\section*{In-plane anisotropy of the electron $g$-factor at a silicon interface}

\textbf{Problem.} An electron in a model Si MOS dot occupies a single valley state. The axes $x,y,z$ lie along $[100]$, $[010]$, $[001]$, and the interface is the plane $z=0$. The vertical motion is reduced to two layers, $|I\rangle$ at $z=0$ and $|L\rangle$ at $z=a>0$. The Hamiltonian is
\begin{align}
H&=H_z+\frac{\hbar^2(k_x^2+k_y^2)}{2m}+\frac{m\omega^2(x^2+y^2)}{2}+\frac{g_0\mu_B}{2}\,\mathbf B\cdot\boldsymbol\sigma+H_{\rm so},\\
H_z&=\varepsilon|I\rangle\langle I|-t\bigl(|I\rangle\langle L|+|L\rangle\langle I|\bigr),\qquad t>0,\\
H_{\rm so}&=\frac{P}{w}\bigl[\alpha(k_y\sigma_x-k_x\sigma_y)+\beta(k_x\sigma_x-k_y\sigma_y)\bigr].
\end{align}
Here $P=|I\rangle\langle I|$ restricts the spin-orbit term to the interface, and $w$ is the mean of $P$ in the ground state of $H_z$. Thus $\alpha$ and $\beta$ are the coefficients averaged over that state. The electron has charge $-e$ and in-plane mass $m$, the free-electron mass is $m_0$, and $\mu_B=e\hbar/2m_0$. The $\sigma_i$ are Pauli matrices, and $\mathbf k=\mathbf q+e\mathbf A/\hbar$ with $\mathbf q=-i\nabla$ in the plane.

The field is $\mathbf B=B(\cos\phi,\sin\phi,0)$, with $0<E_Z=g_0\mu_BB<\hbar\omega$. The splitting of the lowest doublet is written $(g_0+\delta g)\mu_BB$. ``First order'' means the part of this splitting that is linear in $B$ and linear in $\alpha,\beta$.

(a) Write $H$ in axes adapted to the field. (b) Reduce it to four states and solve it for $\mathbf B\parallel[1\bar10]$. (c) Find $\delta g$ to first order at any $\phi$. (d) Compare with the general formula for a dot at a mean distance $d$ from the interface. (e) Evaluate the results.

\subsection*{Solution (a): vertical states and field axes}

The two levels of $H_z$ are separated by $\Delta=\sqrt{\varepsilon^2+4t^2}$. Their states are
\begin{equation}
|0\rangle=\sqrt w\,|I\rangle+\sqrt{1-w}\,|L\rangle,\qquad
|1\rangle=\sqrt{1-w}\,|I\rangle-\sqrt w\,|L\rangle,
\end{equation}
with $w=\tfrac12(1-\varepsilon/\Delta)$. The mean distance from the interface is $d=z_{00}=a(1-w)$. With $r=\sqrt{(1-w)/w}$, the other matrix elements needed are
\begin{equation}
z_{01}=-\frac dr,\qquad \frac{P_{01}}{w}=r,\qquad \frac{P_{11}}{w}=r^2 .
\label{eq:elements}
\end{equation}

Take $\mathbf e_u=(\cos\phi,\sin\phi,0)$ along the field and $\mathbf e_v=(-\sin\phi,\cos\phi,0)$ across it. The bracket in $H_{\rm so}$ becomes $k_uS_u+k_vS_v$, where
\begin{align}
S_u&=\beta\cos2\phi\;\sigma_u-(\alpha+\beta\sin2\phi)\,\sigma_v,\\
S_v&=(\alpha-\beta\sin2\phi)\,\sigma_u-\beta\cos2\phi\;\sigma_v .
\label{eq:Sv}
\end{align}
The vector potential $\mathbf A=-B(z-d)\,\mathbf e_v$ has curl $B\mathbf e_u$. It has no $z$ component, so the hopping $t$ acquires no phase. With $b=eB/\hbar$ we have $k_u=q_u$ and $k_v=q_v-b(z-d)$. Since $Pz=0$, the interface sees $Pk_v=P(q_v+bd)$. Therefore
\begin{equation}
\begin{split}
H={}&H_0+\frac{E_Z}{2}\sigma_u-\frac{\hbar^2b}{m}\,q_v(z-d)+\frac{\hbar^2b^2}{2m}(z-d)^2\\
&+\frac Pw\bigl[(q_v+bd)S_v+q_uS_u\bigr].
\end{split}
\label{eq:H}
\end{equation}
Here $H_0$ is $H_z$ plus the field-free oscillator. Its eigenstates are $|n;n_u,n_v\rangle$, with vertical index $n$ and oscillator numbers $n_u,n_v$.

\subsection*{Solution (b): four states, field along $[1\bar10]$}

Choose the oscillator phases so that the element of $q_v$ between $n_v=0$ and $n_v=1$ is the real number $q_0=\sqrt{m\omega/2\hbar}$. The orbital term linear in $b$ in Eq.~\eqref{eq:H} turns the ground state $|G\rangle=|0;0,0\rangle$ into a multiple of the single state $|X\rangle=|1;0,1\rangle$:
\begin{equation}
-\frac{\hbar^2b}{m}\,q_v(z-d)\,|G\rangle=M|X\rangle,\qquad M=\frac{\hbar^2b\,q_0\,d}{m\,r}.
\end{equation}
The state $|X\rangle$ lies $\Omega=\Delta+\hbar\omega$ above $|G\rangle$. To linear order in $B$, the ground orbital without spin-orbit coupling is therefore
\begin{equation}
|\psi\rangle=|G\rangle-\frac M\Omega\,|X\rangle .
\label{eq:psi}
\end{equation}
The energy shift linear in $\alpha,\beta$ is the expectation value of $H_{\rm so}$ in the unperturbed state. Hence $|G\rangle$ and $|X\rangle$, each with two spin states, contain the whole first-order shift, and the $b^2$ term does not enter it. The operator $q_u$ has no elements among these states, because all have $n_u=0$.

Projecting Eq.~\eqref{eq:H} without its $b^2$ term, and measuring energy from $|G\rangle$, defines the four-state model
\begin{equation}
H_4=\frac{E_Z}{2}\sigma_u+
\begin{pmatrix}
bd\,S_v & M+rq_0S_v\\
M+rq_0S_v & \Omega+r^2bd\,S_v
\end{pmatrix}.
\label{eq:H4}
\end{equation}

For $\mathbf B\parallel[1\bar10]$ the angle is $\phi=-\pi/4$, so $S_v=\lambda\sigma_u$ with $\lambda=\alpha+\beta$. Then $\sigma_u$ commutes with $H_4$, which separates into two $2\times2$ blocks labelled by its eigenvalue $s=\pm1$. The lower root of each block is
\begin{equation}
\begin{split}
E_s={}&\frac{sE_Z}{2}+\frac{\Omega+(r^2+1)\,s\,bd\lambda}{2}\\
&-\frac12\sqrt{\bigl[\Omega+(r^2-1)\,s\,bd\lambda\bigr]^2+4(M+s\,rq_0\lambda)^2}.
\end{split}
\label{eq:closed}
\end{equation}
Up to terms of fourth order in $b$ and $\lambda$ together, this is
\begin{equation}
E_s=\frac{sE_Z}{2}+s\,bd\lambda-\frac{(M+s\,rq_0\lambda)^2}{\Omega}.
\end{equation}
The cross term of the square is odd in $s$ and of the same order as $bd\lambda$. Because $\hbar^2q_0^2/m=\hbar\omega/2$, its coefficient is $2Mrq_0=bd\,\hbar\omega$. The splitting is thus
\begin{equation}
E_+-E_-=E_Z+2\eta\,bd\lambda,\qquad
\eta=1-\frac{\hbar\omega}{\Omega}=\frac{\Delta}{\Delta+\hbar\omega}.
\end{equation}
Dividing by $\mu_BB$ and using $2b/(\mu_BB)=4m_0/\hbar^2$ gives
\begin{equation}
\delta g_{[1\bar10]}=\eta\,\frac{4m_0d}{\hbar^2}\,(\alpha+\beta).
\label{eq:g1m10}
\end{equation}
The in-plane mass has cancelled, and $m_0$ enters through the Bohr magneton.

\subsection*{Solution (c): any in-plane angle}

Averaging $H_{\rm so}$ over the orbital \eqref{eq:psi} leaves, to linear order in $B$, the spin operator
\begin{equation}
\langle\psi|H_{\rm so}|\psi\rangle=\Bigl(bd-\frac{2Mrq_0}{\Omega}\Bigr)S_v=\eta\,bd\,S_v .
\end{equation}
The unperturbed spin states are eigenstates of $\sigma_u$. The $\sigma_v$ part of Eq.~\eqref{eq:Sv} has no diagonal element in them, so to first order
\begin{equation}
\boxed{\;\delta g(\phi)=\eta\,\frac{4m_0d}{\hbar^2}\,(\alpha-\beta\sin2\phi)\;}
\label{eq:model}
\end{equation}
The coefficient $\alpha$ gives an isotropic shift. The coefficient $\beta$ gives a modulation of period $\pi$ with extrema along $[110]$ and $[1\bar10]$, which differ by
\begin{equation}
\delta g_{[1\bar10]}-\delta g_{[110]}=\eta\,\frac{8m_0d}{\hbar^2}\,\beta .
\label{eq:aniso}
\end{equation}

If the coupling acted equally on both layers, $P/w$ would be replaced by the identity. The first-order shift would then vanish, since $\langle G|k_v|G\rangle=0$ and $\langle X|q_v|G\rangle=0$. The shift arises because the mean of $k_v$ on the interface layer is $\eta bd$, while its mean over the whole dot is zero.

\subsection*{Solution (d): comparison with the general formula}

Allow any finite number of layers at $z\ge0$, with $P$ the projector on the layer at $z=0$. Let $H_z$ have real eigenstates $|n\rangle$, a nondegenerate ground state with $w>0$, and excitation energies $\Delta_1\le\Delta_2\le\dots$. Keep the definitions $d=z_{00}$ and $r=\sqrt{(1-w)/w}$. Equation~\eqref{eq:H} is unchanged, and the orbital \eqref{eq:psi} becomes
\begin{equation}
|\psi\rangle=|G\rangle+\frac{\hbar^2b\,q_0}{m}\sum_{n\ge1}\frac{z_{n0}}{\Delta_n+\hbar\omega}\,|n;0,1\rangle .
\end{equation}
The average of $H_{\rm so}$ is now $b\,d_{\rm eff}S_v$. Equation~\eqref{eq:model} therefore holds with $\eta d$ replaced by
\begin{equation}
d_{\rm eff}=d+\frac1w\sum_{n\ge1}P_{0n}z_{n0}\,\frac{\hbar\omega}{\Delta_n+\hbar\omega}.
\label{eq:deff}
\end{equation}
Completeness gives $\sum_{n\ge1}P_{0n}^2=w(1-w)$ and $\sum_{n\ge1}z_{n0}^2=s_z^2$, where $s_z^2$ is the ground-state variance of $z$. The Cauchy--Schwarz inequality then yields
\begin{equation}
|d_{\rm eff}-d|\le r\,s_z\,\frac{\hbar\omega}{\Delta_1+\hbar\omega}.
\label{eq:bound}
\end{equation}
For $\hbar\omega/\Delta_1\to0$ at fixed $H_z$, we obtain $d_{\rm eff}\to d$ and the general first-order formula
\begin{equation}
\boxed{\;\delta g_{\rm gen}(\phi)=\frac{4m_0d}{\hbar^2}\,(\alpha-\beta\sin2\phi)\;}
\label{eq:general}
\end{equation}
Placing the layers at $z\le0$, with the same axes and coefficients, reverses the sign of $z_{00}$ and of the shift. On either side, $|\delta g_{\rm gen}|=(4m_0d/\hbar^2)\,|\alpha-\beta\sin2\phi|$, with $d$ the mean distance.

For two layers, Eq.~\eqref{eq:elements} gives $P_{01}z_{10}/w=-d$ and $s_z=d/r$. Equation~\eqref{eq:deff} then returns $d_{\rm eff}=\eta d$, and the bound \eqref{eq:bound} is an equality. The model has the angular dependence of Eq.~\eqref{eq:general} at every $\omega$. The magnitudes are related by $\delta g_{\rm gen}=(1+\hbar\omega/\Delta)\,\delta g$ and coincide as $\hbar\omega/\Delta\to0$.

All three curves of $\delta g$ against $\phi$ in the figure peak along $[1\bar10]$, reach their minimum along $[110]$, and change sign at the same angles, where $\sin2\phi=\alpha/\beta$. They show Eq.~\eqref{eq:general} and the model, Eq.~\eqref{eq:model}, at $\hbar\omega=2$~meV and $15$~meV, for the parameters assumed in part (e), with $\alpha=0.02$~meV\,nm, $\beta=0.1$~meV\,nm, $d=2.40$~nm and $\Delta=30$~meV. Stronger lateral confinement only scales the curve down, by the factor $\eta$.

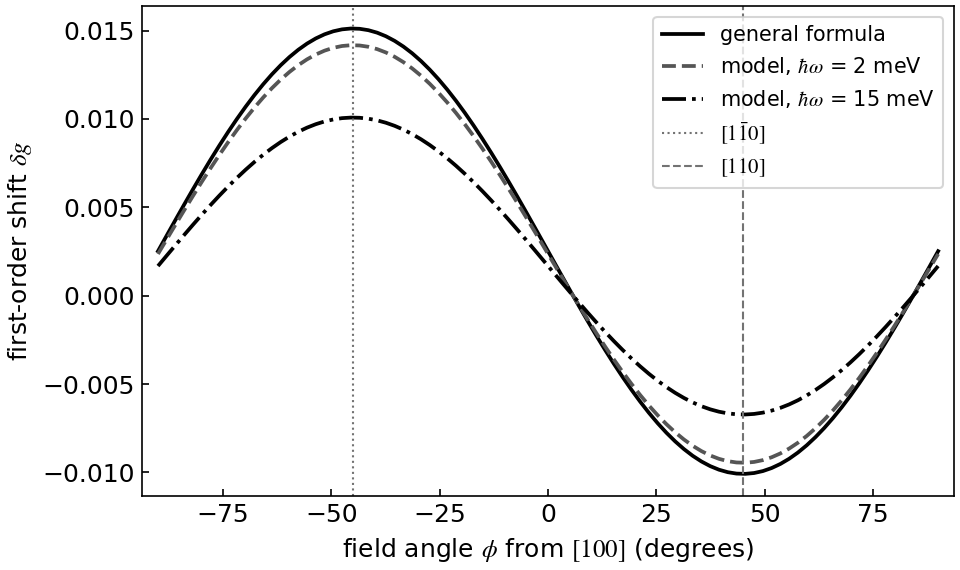

\subsection*{Solution (e): numbers}

Take $B=1$~T. The following parameters are assumed, so the results are those of the model: $\varepsilon=18$~meV, $t=12$~meV, $a=3$~nm, $\hbar\omega=2$~meV, $m=0.2\,m_0$, $g_0=2$, $\alpha=0.02$~meV\,nm and $\beta=0.1$~meV\,nm.

The vertical problem gives $\Delta=30$~meV, $w=0.200$, $r=2$ and $d=2.40$~nm. Hence $\Omega=32$~meV and $\eta=0.9375$. For the field along $[1\bar10]$, the remaining entries of Eq.~\eqref{eq:H4} are
\begin{align*}
E_Z&=0.1158\ \text{meV}, & M&=0.0356\ \text{meV},\\
rq_0\lambda&=0.0123\ \text{meV}, & bd\lambda&=0.000438\ \text{meV}.
\end{align*}
The closed form \eqref{eq:closed} gives $\delta g=0.01417$. It differs from the first-order value \eqref{eq:g1m10} by 4.6 parts per million. The first-order shifts for three field directions are:

\begin{center}
\begin{tabular}{cccc}
\hline
Field & $\phi$ & Model, Eq.~\eqref{eq:model} & General, Eq.~\eqref{eq:general}\\
\hline
$[1\bar10]$ & $-\pi/4$ & $0.01417$ & $0.01512$\\
$[100]$ & $0$ & $0.00236$ & $0.00252$\\
$[110]$ & $\pi/4$ & $-0.00945$ & $-0.01008$\\
\hline
\end{tabular}
\end{center}

In each row the general formula exceeds the model in magnitude by the fraction $\hbar\omega/\Delta$, which is 6.7\,\%. With the field along $[1\bar10]$, the spin resonance lies $\delta g\,\mu_BB/h=198$~MHz above $E_Z/h=28.0$~GHz. Turning the field to $[110]$ lowers $g$ by $0.02362$ according to Eq.~\eqref{eq:aniso}, and lowers the resonance by $331$~MHz.